Ringing and leakage of a film on a substrate: a model with two amplitudes

A film with a free surface carries sound in two directions, toward the substrate and away from it. One amplitude for each direction gives a two-by-two matrix whose eigenvalues fix the resonance frequencies and their decay. At each "Predict", work out an answer before reading on.

1. Premises

The depth x runs from the free surface at x = 0 to the interface at x = d, and the substrate fills the half-space x > d. Both media are homogeneous, linearly elastic and free of internal loss. They are perfectly bonded, so velocity and normal stress are continuous at the interface. The motion is longitudinal, along x, and is the same at all points of a given depth. No wave arrives from deep in the substrate.

Let w be the particle velocity, positive downward (toward larger x), and σ the normal stress, positive in tension. In a film of density ρ and longitudinal modulus C, Newton's law and the time derivative of Hooke's law read

ρ ∂w/∂t = ∂σ/∂x,  ∂σ/∂t = C ∂w/∂x.  (1)

The film has the sound speed v = √(C/ρ), the impedance Zf = ρv and the transit time τ = d/v. The substrate obeys the same equations with its own density ρs and speed vs, and its impedance is Zs = ρs vs. Both impedances are positive and finite.

Predict: what stress does a downward wave w = g(t − x/v) carry?

Substitution in (1) gives σ = −Zf w. An upward wave, a function of t + x/v, carries σ = +Zf w. The substrate contains a downward wave alone, so there σ = −Zs w.

2. The two boundaries

Let A(t) be the velocity of the downward wave as it leaves the surface, and B(t) that of the upward wave as it leaves the interface. D'Alembert's general solution of (1) in the film is then

w(x, t) = A(t − x/v) + B(t − τ + x/v),
σ(x, t) = Zf [−A(t − x/v) + B(t − τ + x/v)].  (2)

Predict: does the velocity wave change sign when it is reflected at the free surface?

It does not. The condition σ(0, t) = 0 gives A(t) = B(t − τ), and the surface velocity w(0, t) is twice A(t).

At the interface, call the arriving wave a = A(t − τ) and the transmitted velocity wt. Continuity of velocity and stress requires

a + B = wt,  Zf (B − a) = −Zs wt.

Solving these two equations gives

B = r a,  wt = (1 + r) a,  r = (Zf − Zs)/(Zf + Zs).  (3)

Thus r is the reflection coefficient for velocity, and |r| < 1. It is positive for Zs < Zf, which we call a soft substrate, and negative for Zs > Zf, a hard substrate.

3. The two-amplitude model

The two reflection rules advance the pair (A, B) by one transit time:

A(t + τ) = B(t),  B(t + τ) = r A(t).  (4)

Written for the column (A, B), this step is multiplication by the matrix M with first row (0, 1) and second row (r, 0).

Equation (4) follows from (1) and the boundary conditions with no further approximation. The initial velocity and stress in the film specify A and B for −τ < t < 0 through (2). Each instant of that interval starts its own sequence of pairs, and each sequence evolves with the same M. The continuous film is therefore a family of independent copies of one two-amplitude model.

Predict: what does M do when it is applied twice?

With I the unit matrix, M² = r I. Each amplitude has met each boundary once, so

A(t + 2τ) = r A(t),  B(t + 2τ) = r B(t).  (5)

The characteristic equation is

det(λI − M) = λ² − r = 0,  (6)

and the eigenvector belonging to λ is (1, λ). For matched impedances r = 0 and M² = 0: the film is silent after one round trip and has no resonance. From here on take r ≠ 0.

4. From eigenvalues to frequencies

A mode has the time dependence exp(−iωt), with ω = 2πf − iΓ. Here f is the frequency and Γ the amplitude decay rate. The physical motion is the real part, so it suffices to count f ≥ 0. One step multiplies the mode by

λ = exp(−iωτ) = exp(−Γτ) exp(−2πi fτ).  (7)

Predict: do the two eigenvalues give different decay rates?

Both have the modulus √|r|. Equation (7) then gives a single rate,

Γ = (1/(2τ)) ln(1/|r|) = (v/(2d)) ln(1/|r|).  (8)

Predict: how can two eigenvalues describe infinitely many resonances?

The phase of λ fixes fτ up to a whole number. All frequencies in such a set give the same factor per step, and they differ in how A and B vary within a step. Each of them solves (4) at every t.

On a soft substrate the eigenvalues are real. The value +√r gives fτ = 0, 1, 2, …, and −√r gives fτ = 1/2, 3/2, …. The oscillating modes together have

f = m v/(2d),  m = 1, 2, …  (Zs < Zf).  (9)

The remaining solution, f = 0, decays at the rate Γ without oscillating.

On a hard substrate the eigenvalues are imaginary. The value −i√|r| gives fτ = 1/4, 5/4, …, and +i√|r| gives fτ = 3/4, 7/4, …. Together these are

f = (m − 1/2) v/(2d),  m = 1, 2, …  (Zs > Zf).  (10)

The lists are complete for motions of finite energy. By (5) and (8), A(t) exp(Γt) repeats after 2τ when r > 0, so its Fourier series contains the multiples of 1/(2τ), zero included. When r < 0 it changes sign after 2τ, so its series contains the odd multiples of 1/(4τ). The same holds for B.

5. Where the energy goes

Predict: neither medium absorbs, so what accounts for the decay?

The downward energy flux is −σw, and a running wave carries a flux of magnitude Zw² in a medium of impedance Z. By (3), the fraction of the arriving flux that enters the substrate is

Zs (1 + r)²/Zf = 4 Zf Zs/(Zf + Zs)² = 1 − r².  (11)

The acoustic energy density in the film is (ρw² + σ²/C)/2. When (2) is inserted the cross terms cancel, and the energy per unit area becomes

E(t) = Zf ∫ (A² + B²) dt′,

with t′ running from t − τ to t. Equation (5) gives E(t + 2τ) = r² E(t). The fraction lost per round trip is 1 − r², which equals the transmitted fraction (11), so the whole loss is leakage into the substrate.

Over whole round trips the energy falls at the rate 2Γ. Define the quality factor as Q = 2πf/(2Γ). Then Q = πm/ln(1/|r|) on a soft substrate and Q = π(m − 1/2)/ln(1/|r|) on a hard one. Higher modes have larger Q because they complete more cycles within the same decay time.

6. Comparison with the general statement

The general statement says that a free-surface film obeying the premises of section 1 rings at the frequencies (9) or (10) and decays at the rate (8). It can be derived from standing waves, without the matrix. The solution of (1) with complex frequency ω and zero stress at the surface is, up to a constant factor,

w = cos(ωx/v) exp(−iωt),  σ = −i Zf sin(ωx/v) exp(−iωt).

At x = d it must meet the outgoing-wave condition σ = −Zs w. The resonances are therefore the zeros of

D(ω) = Zs cos(ωτ) − i Zf sin(ωτ).

Predict: how is D related to the determinant (6)?

Writing the cosine and sine as exponentials gives

D(ω) = (1/2)(Zf + Zs) exp(iωτ) [exp(−2iωτ) − r].  (12)

The square bracket is det(λI − M) at λ = exp(−iωτ), and the factor in front of it has no zero. The continuous film and the two-amplitude model thus have the same complex frequencies, for every m and every impedance ratio.

Equation (12) also gives the two limits without leakage. For Zs/Zf → 0, r tends to 1 and the film is free on both faces, with m half wavelengths across its thickness. For Zs/Zf → ∞, r tends to −1 and the lower face is clamped, with an odd number of quarter wavelengths across the film. In both limits Γ tends to zero.

7. Numbers for a model of Cu on SiO₂

Take a copper crystal of thickness d = 100 nm with a cube axis along x, so that C = C11. The compiled room-temperature value is C11 = 168.3 GPa (Blaschke). For the film we assume a density of 9000 kg/m³. The SiO₂ is represented by a half-space with an assumed density of 2200 kg/m³ and an assumed longitudinal speed of 6000 m/s. All results below belong to this model.

The film has v = 4320 m/s and τ = 23.1 ps. The impedances are Zf = 3.89 × 10⁷ kg/(m² s) and Zs = 1.32 × 10⁷ kg/(m² s).

Predict: which series of frequencies applies?

Since Zs < Zf, it is series (9). The reflection coefficient is r = 0.493, and the eigenvalues are ±0.702. The decay rate is Γ = 15.3 ns⁻¹, so the amplitude decay time is 1/Γ = 65.5 ps. In each round trip the film loses 75.6 percent of its acoustic energy.

Now put the same film on a hard model substrate with the assumed impedance Zf²/Zs = 1.15 × 10⁸ kg/(m² s).

Predict: which changes, the frequencies, the decay rate or both?

Replacing Zs by Zf²/Zs in (3) turns r into −r. The decay rate stays the same, the eigenvalues become ±0.702 i, and each frequency moves down by v/(4d).

m | f on oxide (GHz) | Q on oxide | f on hard substrate (GHz) | Q on hard substrate
1 | 21.6 | 4.45 | 10.8 | 2.22
2 | 43.2 | 8.90 | 32.4 | 6.67
3 | 64.9 | 13.3 | 54.1 | 11.1

The frequencies stand in the ratios 1 : 2 : 3 on the oxide and 1 : 3 : 5 on the hard substrate.

8. A motion solved in closed form

At t = 0 let the film's temperature rise suddenly and uniformly by ΔT and stay there, while the substrate remains unheated. The film is still at rest and unstrained at that instant. For a cubic crystal with linear expansion coefficient α, Hooke's law then gives the stress σ = −p, with p = (C11 + 2C12) α ΔT. This thermal contribution is constant afterward, so (1) continues to hold.

By (2), the initial state is (A, B) = (w₀, −w₀) throughout −τ < t < 0, with w₀ = p/(2Zf). All copies of the model start alike, so a single pair of numbers per step describes the whole motion.

Predict: what is the surface velocity during the first four transit times?

Repeated use of M gives the pairs w₀(−1, r), w₀(r, −r), w₀(−r, r²) and w₀(r², −r²). The surface velocity, twice A, therefore takes the values −2w₀, 2rw₀, −2rw₀ and 2r²w₀.

Let h be the outward displacement of the surface, so that dh/dt = −w(0, t), and put h∞ = 2w₀τ = pd/C. Adding the steps gives, for n = 0, 1, 2, …,

h(2nτ) = h∞ (1 − rⁿ),  h((2n + 1)τ) = h∞,  (13)

with straight lines between these times. The surface settles at h∞.

Use the compiled values C12 = 121.2 GPa (Blaschke) and α = 16.5 ppm/K (Kaye and Laby), and take ΔT = 10 K. Then p = 67.8 MPa and h∞ = 40.3 pm.

Time | h on oxide (pm) | h on hard substrate (pm)
2τ | 20.4 | 60.1
4τ | 30.5 | 30.5
6τ | 35.4 | 45.1

On the oxide the surface dips below h∞ once every 2τ, the period of the lowest line of (9). The periodic function (h∞ − h) exp(Γt) has a positive mean, which is the contribution of the f = 0 solution. On the hard substrate overshoots and dips alternate, and the pattern recurs after 4τ, the period of the lowest line of (10).

The plot below shows the displacement (13) on both substrates for d = 100 nm and ΔT = 10 K. The two curves coincide until t = τ and meet the final level h∞ = 40.3 pm at every odd multiple of τ. Their excursions from that level are equal in size and shrink by the factor |r| = 0.493 per round trip, but on the hard substrate every other dip is turned into an overshoot.

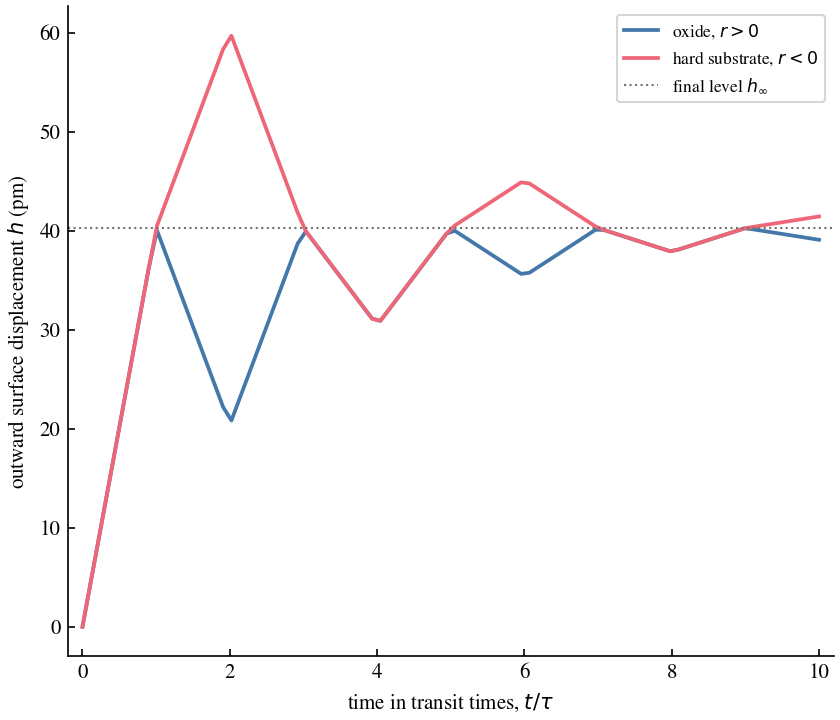

9. Reading the model backward

Predict: in a made-up reading for another film of the same model copper, the surface dips every 60 ps and does not overshoot. Each dip, measured from the final level, is 0.45 times as deep as the one before. What are the thickness and the substrate impedance?

By (13), the absence of overshoot means r > 0. The spacing is then 2τ, which gives d = vτ = 130 nm. The ratio of the depths is r itself, and inverting (3) gives Zs = Zf (1 − r)/(1 + r) = 1.48 × 10⁷ kg/(m² s).